\section*{Substrate stress in a periodic array of film windows}

A tensile film opened by parallel windows pulls the substrate apart inside each window. For windows of width $2g$ repeated at pitch $P$, with film edge force $F$ per unit length, the surface stress at each window centre is
\begin{equation}
\sigma_{xx}(0,0)=\frac{4F}{P}\cot\frac{\pi g}{P},\qquad 0<2g<P .
\label{eq:result}
\end{equation}
This guide derives the result twice, first by adding line forces and then by Fourier analysis. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{The model and its load}

The model represents nitride stripes on a GaAs waveguide wafer. The wafer is an isotropic, linearly elastic half-space in plane strain. The axis $x$ runs along the surface across the stripes, $y\ge 0$ points into the wafer, and the stripes are infinitely long in the third direction. Tension is positive. The windows are the intervals $|x-nP|<g$ for every integer $n$, and the stripes cover the rest of the surface.

The film has thickness $h$ and a uniform stress $\sigma_f$ along $x$, so each stripe carries the membrane force per unit length
\begin{equation}
F=\sigma_f h .
\end{equation}
The film acts as a prescribed load: $\sigma_f$ is held fixed when the wafer deforms, and the film exerts no normal traction.

\textbf{Predict.} Where along a stripe does the film exert shear on the wafer, and in which direction?

Let $N(x)$ be the membrane force, equal to $F$ in a stripe and zero in a window. Let $q(x)$ be the traction that the film exerts on the wafer, positive along $+x$. The wafer exerts $-q$ on the film, so the balance of a film element of length $dx$ is
\begin{equation}
N(x+dx)-N(x)-q\,dx=0,\qquad\mbox{hence}\qquad q=\frac{dN}{dx}.
\end{equation}
The traction vanishes wherever $N$ is constant and is concentrated at the edges. Going towards $+x$, $N$ rises by $F$ at $x=g$ and falls by $F$ at $x=-g$. With the periodic copies,
\begin{equation}
q(x)=F\sum_{n=-\infty}^{\infty}\left[\delta(x-g-nP)-\delta(x+g-nP)\right].
\label{eq:load}
\end{equation}
For $F>0$ the two edges of a window pull the wafer surface away from the window centre.

\subsection*{Derivation 1: adding line forces}

\textbf{Step 1. One line force.} Apply a force $Q$ per unit length along $+x$ at the origin of an otherwise traction-free surface. Write $x=r\cos\theta$ and $y=r\sin\theta$ with $0\le\theta\le\pi$, and try a purely radial stress
\begin{equation}
\sigma_{rr}=\frac{C\cos\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0 .
\label{eq:radial}
\end{equation}
Radial equilibrium holds because
\begin{equation}
\frac{\partial\sigma_{rr}}{\partial r}+\frac{\sigma_{rr}-\sigma_{\theta\theta}}{r}
=-\frac{C\cos\theta}{r^2}+\frac{C\cos\theta}{r^2}=0,
\end{equation}
and each term of the circumferential equation is zero. Compatibility without body forces requires the sum of the in-plane normal stresses to be harmonic. That sum is $C\cos\theta/r=Cx/(x^2+y^2)$, the real part of $C/(x+iy)$, so it is harmonic away from the origin. The surface is traction-free for $r>0$.

\textbf{Predict.} Which condition fixes $C$?

The forces on a half-disc of radius $r$ around the origin must balance. Along $x$,
\begin{equation}
Q+\int_0^\pi \frac{C\cos\theta}{r}\cos\theta\,r\,d\theta
=Q+\frac{\pi C}{2}=0,
\qquad C=-\frac{2Q}{\pi}.
\end{equation}
Along $y$ the integral of $\cos\theta\sin\theta$ vanishes, and radial tractions have no moment about the origin. On the surface, both $\theta=0$ and $\theta=\pi$ give
\begin{equation}
\sigma_{xx}(x,0)=-\frac{2Q}{\pi x},\qquad x\ne0 .
\label{eq:surface}
\end{equation}
The material ahead of the force is compressed and the material behind it is stretched.

\textbf{Step 2. Many edges.} Take the $2N_w+1$ windows with $-N_w\le n\le N_w$, and let the film continue without further edges beyond them. Each window has a force $+F$ at $nP+g$ and a force $-F$ at $nP-g$. By linearity, (\ref{eq:surface}) gives
\begin{equation}
\sigma_{xx}(x,0)=\frac{2F}{\pi}\sum_{n=-N_w}^{N_w}
\left[\frac{1}{x+g-nP}-\frac{1}{x-g-nP}\right].
\label{eq:finite}
\end{equation}

\textbf{Predict.} At $x=0$, do the two edges of the central window cancel or reinforce each other?

They reinforce. The forces have opposite signs and so do their distances from the centre, so each edge contributes $2F/(\pi g)$.

\textbf{Step 3. The infinite array.} The Mittag-Leffler expansion of the cotangent, for $z$ not an integer, is
\begin{equation}
\pi\cot\pi z=\lim_{N_w\to\infty}\sum_{n=-N_w}^{N_w}\frac{1}{z-n}.
\end{equation}
Apply it to both terms of (\ref{eq:finite}), with $z=(x+g)/P$ and $z=(x-g)/P$:
\begin{equation}
\sigma_{xx}(x,0)=\frac{2F}{P}\left[\cot\frac{\pi(x+g)}{P}-\cot\frac{\pi(x-g)}{P}\right].
\label{eq:profile}
\end{equation}
At $x=0$ the oddness of the cotangent makes the terms equal, and their sum is (\ref{eq:result}).

The profile also shows where in the window the tension is least. Combining the cotangents gives
\begin{equation}
\sigma_{xx}(x,0)=\frac{4F}{P}\,
\frac{\sin(2\pi g/P)}{\cos(2\pi x/P)-\cos(2\pi g/P)} .
\label{eq:compact}
\end{equation}
For $F>0$ and $|x|<g$ the denominator is positive and largest at $x=0$. The centre therefore has the smallest surface tension in the window.

\subsection*{Derivation 2: Fourier series and a stress function}

This route starts again from the load (\ref{eq:load}) and uses neither the line-force field nor the cotangent expansion.

\textbf{Step 1. Resolve the load.}

\textbf{Predict.} Does the series for $q(x)$ contain sines, cosines or both?

The load is odd in $x$, so it contains sines alone. With $k_m=2\pi m/P$,
\begin{equation}
q(x)=\sum_{m=1}^{\infty}b_m\sin k_mx,\qquad
b_m=\frac{2}{P}\int_{-P/2}^{P/2}q(x)\sin k_mx\,dx
=\frac{4F}{P}\sin k_mg .
\label{eq:fourier}
\end{equation}
The series is understood in the sense of distributions.

\textbf{Step 2. Solve for one harmonic.} Let an Airy function $\varphi$ define the stresses by
\begin{equation}
\sigma_{xx}=\frac{\partial^2\varphi}{\partial y^2},\qquad
\sigma_{yy}=\frac{\partial^2\varphi}{\partial x^2},\qquad
\sigma_{xy}=-\frac{\partial^2\varphi}{\partial x\,\partial y}.
\end{equation}
Equilibrium then holds identically, and compatibility requires $\nabla^4\varphi=0$. For a wavenumber $k>0$, a solution that decays with depth is
\begin{equation}
\varphi=(B+Ay)e^{-ky}\cos kx .
\end{equation}
The condition $\sigma_{yy}(x,0)=0$ gives $B=0$. The outward normal of the wafer points along $-y$, so the applied traction is $q=-\sigma_{xy}(x,0)$. For the load $b\sin kx$,
\begin{equation}
b\sin kx=\left.\frac{\partial^2\varphi}{\partial x\,\partial y}\right|_{y=0}
=-kA\sin kx,\qquad A=-\frac{b}{k}.
\end{equation}
Two derivatives with respect to $y$ give
\begin{equation}
\sigma_{xx}=b\,(2-ky)\,e^{-ky}\cos kx .
\label{eq:harmonic}
\end{equation}

\textbf{Step 3. Add the harmonics below the surface.} At $x=0$ and $y>0$,
\begin{equation}
\sigma_{xx}(0,y)=\frac{8F}{P}\sum_{m=1}^{\infty}
\left(1-\frac{k_my}{2}\right)e^{-k_my}\sin k_mg .
\label{eq:depthsum}
\end{equation}

\textbf{Predict.} Why sum at $y>0$ before going to the surface?

At $y=0$ the terms $\sin k_mg$ do not tend to zero, so the series does not converge. At $y>0$ the exponential makes it converge. Set $a=\pi g/P$ and $\eta=2\pi y/P$. The imaginary part of a geometric series gives
\begin{equation}
S(y)=\sum_{m=1}^{\infty}e^{-k_my}\sin k_mg
=\frac{\sin 2a}{2(\cosh\eta-\cos2a)} .
\label{eq:geometric}
\end{equation}
Differentiating term by term for $y>0$ produces the factor $-k_m$, so the sum in (\ref{eq:depthsum}) is $S+(y/2)\,dS/dy$. Therefore
\begin{equation}
\sigma_{xx}(0,y)=\frac{4F}{P}\sin2a
\left[\frac{1}{\cosh\eta-\cos2a}
-\frac{\eta\sinh\eta}{2(\cosh\eta-\cos2a)^2}\right].
\label{eq:depth}
\end{equation}

\textbf{Step 4. Approach the surface.} As $y\to0$ from inside the wafer, the second term vanishes because $\cos2a\ne1$. What remains is
\begin{equation}
\sigma_{xx}(0,0)=\frac{4F}{P}\frac{\sin2a}{1-\cos2a}
=\frac{4F}{P}\frac{2\sin a\cos a}{2\sin^2a}
=\frac{4F}{P}\cot a ,
\end{equation}
which is (\ref{eq:result}) again.

\subsection*{Limits and a worked case}

\textbf{Predict.} Do the neighbouring windows raise or lower the tension at the centre?

Keep $g$ fixed and let $P\to\infty$. Since $a\cot a\to1$ as $a\to0$, the isolated window has
\begin{equation}
\sigma_{\mathrm{iso}}=\frac{4F}{\pi g},\qquad
\frac{\sigma_{xx}(0,0)}{\sigma_{\mathrm{iso}}}=a\cot a .
\end{equation}
For $0<a<\pi/2$ one has $\tan a>a$, so this ratio is below one: the neighbours lower the tension. In the opposite limit, $2g\to P$, the stripes vanish and the stress tends to zero.

The tension at the window centre rises steeply from zero as the stripes between the windows widen, then levels off towards the isolated-window value. The plot shows the ratio $\sigma_{xx}(0,0)/\sigma_{\mathrm{iso}}$ against $P/2g$, with $g$ and $F$ held fixed.

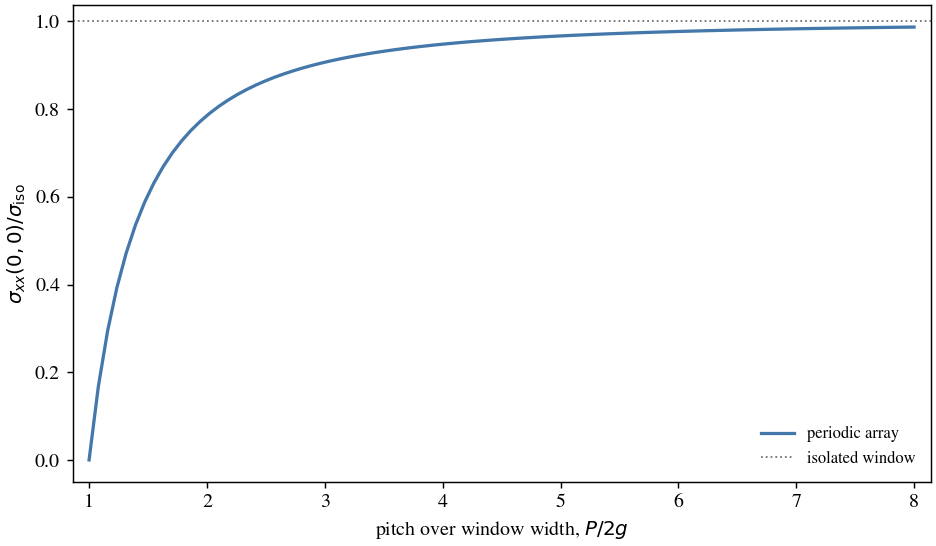

Take $P=4000$~nm, $g=800$~nm and $h=200$~nm, with an assumed film stress $\sigma_f=500$~MPa. The edge force is $F=100$~N/m. The model gives:
\begin{itemize}
\item a surface stress of 138~MPa at the window centre;
\item 159~MPa for an isolated window of the same width, so the ratio is 0.865;
\item 81.3~MPa at a depth of 400~nm below the window centre, from (\ref{eq:depth}).
\end{itemize}

\textbf{Self-test.} Predict the sign of the surface stress beneath the middle of a stripe, then calculate it.

\textbf{Answer.} Put $x=P/2$ in (\ref{eq:compact}):
\begin{equation}
\sigma_{xx}(P/2,0)=-\frac{4F}{P}\frac{\sin2a}{1+\cos2a}
=-\frac{4F}{P}\tan\frac{\pi g}{P}.
\end{equation}
The two edges of a tensile stripe pull towards each other and compress the wafer between them. In the worked case the stress there is $-72.7$~MPa.

\subsection*{What each route assumes}

\textbf{Both routes} assume small strains, an isotropic linearly elastic half-space, plane strain, and no wafer stress other than that caused by the film. Both take the film as a prescribed load with uniform stress, no normal traction and its shear concentrated on the edge lines. Under these premises the elastic moduli drop out of the in-plane stresses.

\textbf{Derivation 1} assumes that the stress of each line force vanishes far from that force. It treats the infinite array as the limit of a growing finite one, centred on the window of interest. Periodicity enters when the sum becomes a cotangent, so the force-by-force sum also applies to a finite set of unequal windows once their actual edge positions are inserted.

\textbf{Derivation 2} assumes periodicity from the start and requires the stress to vanish at great depth, which excludes an added uniform $\sigma_{xx}$. It defines the surface value as the limit from inside the wafer, taken at the window centre, away from the loaded edges.